RESONANCE DIPOLE-DIPOLE SPLITTING OF IDENTICAL S + P ATOMS

Statement

Under the premises below, two identical one-electron atoms A and B, one in an s state and the other in a p state, have first-order interaction energies proportional to 1/R³. With C₃ = ⟨s|z|p₀⟩² = ⟨s|r|p⟩²/3 they are

¹Σu⁺ and ³Σg⁺: E = −2C₃/R³
¹Σg⁺ and ³Σu⁺: E = +2C₃/R³
¹Πu and ³Πg: E = +C₃/R³
¹Πg and ³Πu: E = −C₃/R³

For H(1s) + H(2p), C₃ = 2¹⁵/3¹⁰ = 0.5549 atomic units.

Conventions and premises

Atomic units are used: lengths in bohr, energies in hartree. E is measured from the energy of the separated atoms. The z axis points from A to B, and the x, y and z axes at the two atoms are parallel. The orbitals are real, p₀ = p_z, and ⟨s|r|p⟩ denotes the radial integral. The labels g and u refer to inversion of all electron coordinates through the midpoint of the nuclei.

The nuclei are fixed, and the Hamiltonian is nonrelativistic and unretarded. The zero-order states are products of neutral atoms. Orbital overlap between the atoms is set to zero, the interaction is truncated at its dipole-dipole term V, and the energies are taken to first order within the degenerate set. V couples the products of the given s and p states to no other products of the same zero-order energy.

Problem 1. The interaction operator

Let a = (x_A, y_A, z_A) and b = (x_B, y_B, z_B) be the positions of the two electrons relative to their own nuclei, each nucleus having charge +1. Show that the leading interaction is

V = (x_A x_B + y_A y_B − 2 z_A z_B)/R³.

Solution

Let R be the vector from A to B, with length R, and define f(u) = 1/|R + u|. The nuclear repulsion, the electron repulsion and the two attractions between an electron and the other nucleus add up to

V = f(0) + f(b − a) − f(b) − f(−a).

For small u,

f(u) = 1/R − u_z/R² + (3u_z² − u²)/(2R³) + …

The constant terms cancel because two enter with each sign. The linear terms cancel because (b − a) − b − (−a) = 0. In the quadratic terms the squares of a and of b cancel, and the cross terms remain:

V = (−6 z_A z_B + 2 a·b)/(2R³) = (a·b − 3 z_A z_B)/R³.

Writing out a·b gives the stated operator. The coefficient of the product of equal components is thus κ/R³, with κ = −2 along the axis and κ = +1 for each perpendicular direction.

Problem 2. One transition dipole for all three directions

Show that ⟨s|x|p_x⟩ = ⟨s|y|p_y⟩ = ⟨s|z|p_z⟩ = ⟨s|r|p⟩/√3, and that the elements with unequal directions vanish.

Solution

The angular part of s is 1/√(4π), and that of p_z is √(3/(4π)) cos θ. With z = r cos θ, the angular integral is

(√3/(4π)) ∫₀^2π dφ ∫₀^π cos²θ sin θ dθ = (√3/(4π)) · 2π · (2/3) = 1/√3.

The radial integral ⟨s|r|p⟩ multiplies this factor. A rotation that carries z into x or y leaves s unchanged and carries p_z into p_x or p_y, so the three elements are equal. An element such as ⟨s|x|p_y⟩ has an integrand odd in x and vanishes.

Call the common element d. Then C₃ = d² = ⟨s|r|p⟩²/3.

Problem 3. Sharing the excitation

Give electron 1 to atom A and electron 2 to atom B. For a p orbital of fixed direction, show that the products |s_A p_B⟩ and |p_A s_B⟩ are mixed by V into states of energy ±κC₃/R³.

Solution

The diagonal elements contain the factor ⟨s|r|s⟩, here with r as the position vector. Its integrand is odd under inversion at the nucleus, so both diagonal elements are zero.

The off-diagonal element transfers the excitation. By Problem 2, the component of V along the direction of the p orbital contributes, and the other two do not:

v = ⟨s_A p_B|V|p_A s_B⟩ = κ ⟨s|z|p_z⟩²/R³ = κC₃/R³.

The same selection rule removes coupling between different p directions. Each direction therefore has the matrix

( 0  v )
( v  0 )

with eigenvectors (|s_A p_B⟩ ± |p_A s_B⟩)/√2 and eigenvalues ±v. For p_z these are ∓2C₃/R³. For p_x and for p_y they are ±C₃/R³.

Problem 4. Spin and inversion labels

Let w = +1 for g and −1 for u, and let τ = +1 for a singlet and −1 for a triplet. Show that

E = −κ w τ C₃/R³,

with κ = −2 for Σ⁺ and κ = +1 for Π, and recover the list in the statement.

Solution

For one p direction there are four spatial products, because either electron may be on either atom:

|1⟩ = s_A(1) p_B(2)
|2⟩ = p_B(1) s_A(2)
|3⟩ = p_A(1) s_B(2)
|4⟩ = s_B(1) p_A(2)

Products that assign the electrons differently do not couple, by the premise of zero overlap. Within each assignment Problem 3 applies. The interaction matrix is therefore vX, where X exchanges |1⟩ with |3⟩ and |2⟩ with |4⟩.

The electron permutation P exchanges |1⟩ with |2⟩ and |3⟩ with |4⟩. The spin function is antisymmetric for a singlet and symmetric for a triplet. Since the complete function must be antisymmetric, the spatial function has P = τ.

The inversion J carries s_A into s_B. It carries p_A into −p_B, because a p orbital is odd about its own nucleus and the local axes are parallel. Hence

J|1⟩ = −|4⟩, J|2⟩ = −|3⟩, J|3⟩ = −|2⟩, J|4⟩ = −|1⟩.

Apply P first and J second. Then |1⟩ goes to |2⟩ and on to −|3⟩, and the other three products behave in the same way:

|1⟩ → −|3⟩, |2⟩ → −|4⟩, |3⟩ → −|1⟩, |4⟩ → −|2⟩.

Thus X = −JP. On a state with J = w and P = τ, X has the value −wτ, which gives E = −wτv and the stated formula.

Each pair (w, τ) occurs once. The projector onto a pair is (1 + wJ)(1 + τP)/4. The traces of J, P and JP vanish, so the trace of the projector is 4/4 = 1.

The orbitals s and p_z are unchanged by reflection in a plane containing the axis, so their products form Σ⁺ states. The pair p_x, p_y forms Π states. Inserting the signs gives:

Singlet u and triplet g: wτ = −1, hence E = κC₃/R³. This is −2C₃/R³ for Σ⁺ and +C₃/R³ for Π.

Singlet g and triplet u: wτ = +1, hence E = −κC₃/R³. This is +2C₃/R³ for Σ⁺ and −C₃/R³ for Π.

These are the eight assignments of the statement.

Problem 5. The radial integral for hydrogen

Show that the 1s and 2p orbitals of hydrogen give C₃ = 2¹⁵/3¹⁰.

Solution

The normalised radial functions are

R₁ₛ = 2 e^(−r) and R₂ₚ = r e^(−r/2)/(2√6).

With the volume factor r² and the operator r,

⟨1s|r|2p⟩ = (1/√6) ∫₀^∞ r⁴ e^(−3r/2) dr = (1/√6) · 4! · (2/3)⁵ = 2⁸/(3⁴√6).

Its value is 1.290 bohr. Squaring and dividing by 3 gives

C₃ = 2¹⁶/(3⁸ · 6 · 3) = 2¹⁵/3¹⁰ = 0.5549 hartree bohr³.

The Cartesian transition element is d = √C₃ = 0.7449 bohr. Multiplied by the elementary charge, it is a transition dipole of magnitude 1.89 debye.

Problem 6. H(1s) + H(2p) at a given distance

In the nonrelativistic hydrogen atom 2s has the same energy as 2p. Show that 2s leaves the first-order result unchanged, and evaluate the level shifts at R = 30 bohr.

Solution

For one assignment of the electrons, the degenerate set contains eight products: one atom is in 1s and the other in 2s, 2p_x, 2p_y or 2p_z, with either atom excited. Their common zero-order energy is −1/2 − 1/8 = −5/8 hartree.

Every term of V contains one coordinate of each electron, so V reverses the orbital parity at both atoms. A product of 1s and 2s is even at both atoms. V turns it into a function that is odd at both atoms, whereas every member of the degenerate set has the even orbital 1s on one atom. All matrix elements of V between a 1s, 2s product and the set therefore vanish. The two 1s, 2s products have zero first-order shift, and the six 1s, 2p products follow Problems 3 and 4.

The unit of the splitting at this distance is

C₃/R³ = 0.559 meV,

which corresponds to a wavenumber of 4.51 cm⁻¹. The shifts are

¹Σu⁺ and ³Σg⁺: −1.12 meV
¹Πg and ³Πu: −0.559 meV
¹Πu and ³Πg: 0.559 meV
¹Σg⁺ and ³Σu⁺: 1.12 meV

The gap between the two Σ⁺ levels is 4C₃/R³ = 2.24 meV, and the gap between the two Π levels is 2C₃/R³ = 1.12 meV.

The force along R is −dE/dR. For E = λ/R³ it equals 3λ/R⁴, so the levels with negative λ are attractive and those with positive λ are repulsive. The singlet Σ⁺ states are thus attractive for u and repulsive for g, while the singlet Π states are repulsive for u and attractive for g.

At every distance the two Σ⁺ levels are shifted twice as far as the two Π levels, as the plot of the four first-order energies E against R shows for H(1s) + H(2p), with C₃ = 0.5549 hartree bohr³. The repulsive levels fall and the attractive levels rise towards the energy of the separated atoms as R grows.

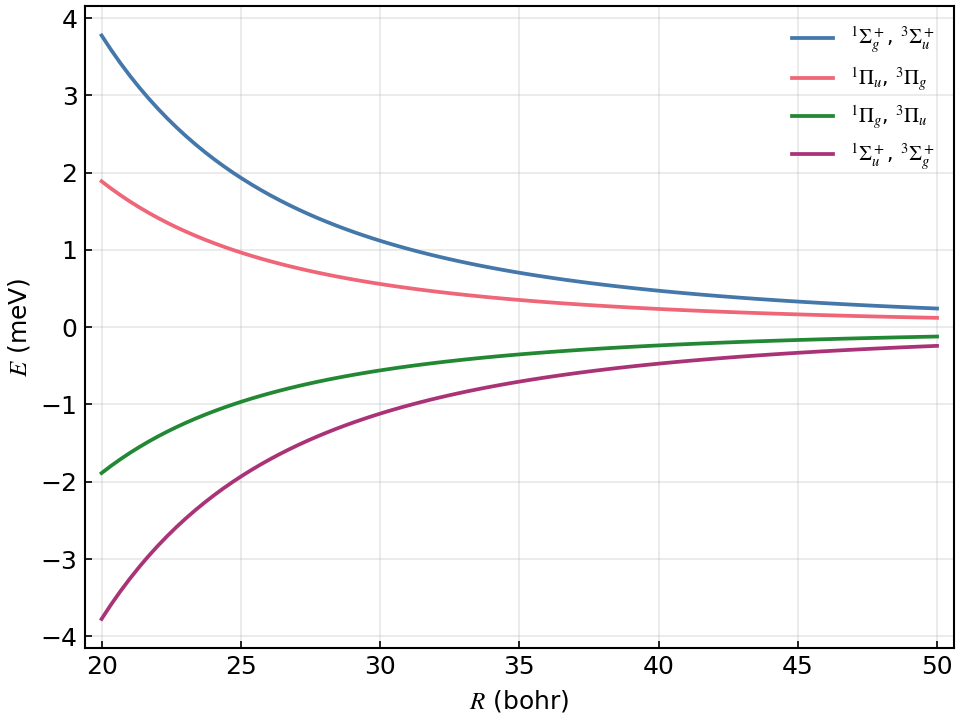

Counting spin and the two Π components, each Σ⁺ level contains 1 + 3 = 4 states and each Π level contains 2(1 + 3) = 8 states. The sum of all shifts, in units of C₃/R³, is

4(−2) + 4(+2) + 8(+1) + 8(−1) = 0.

The resonance interaction therefore splits the states of H(1s) + H(2p) without moving their mean energy.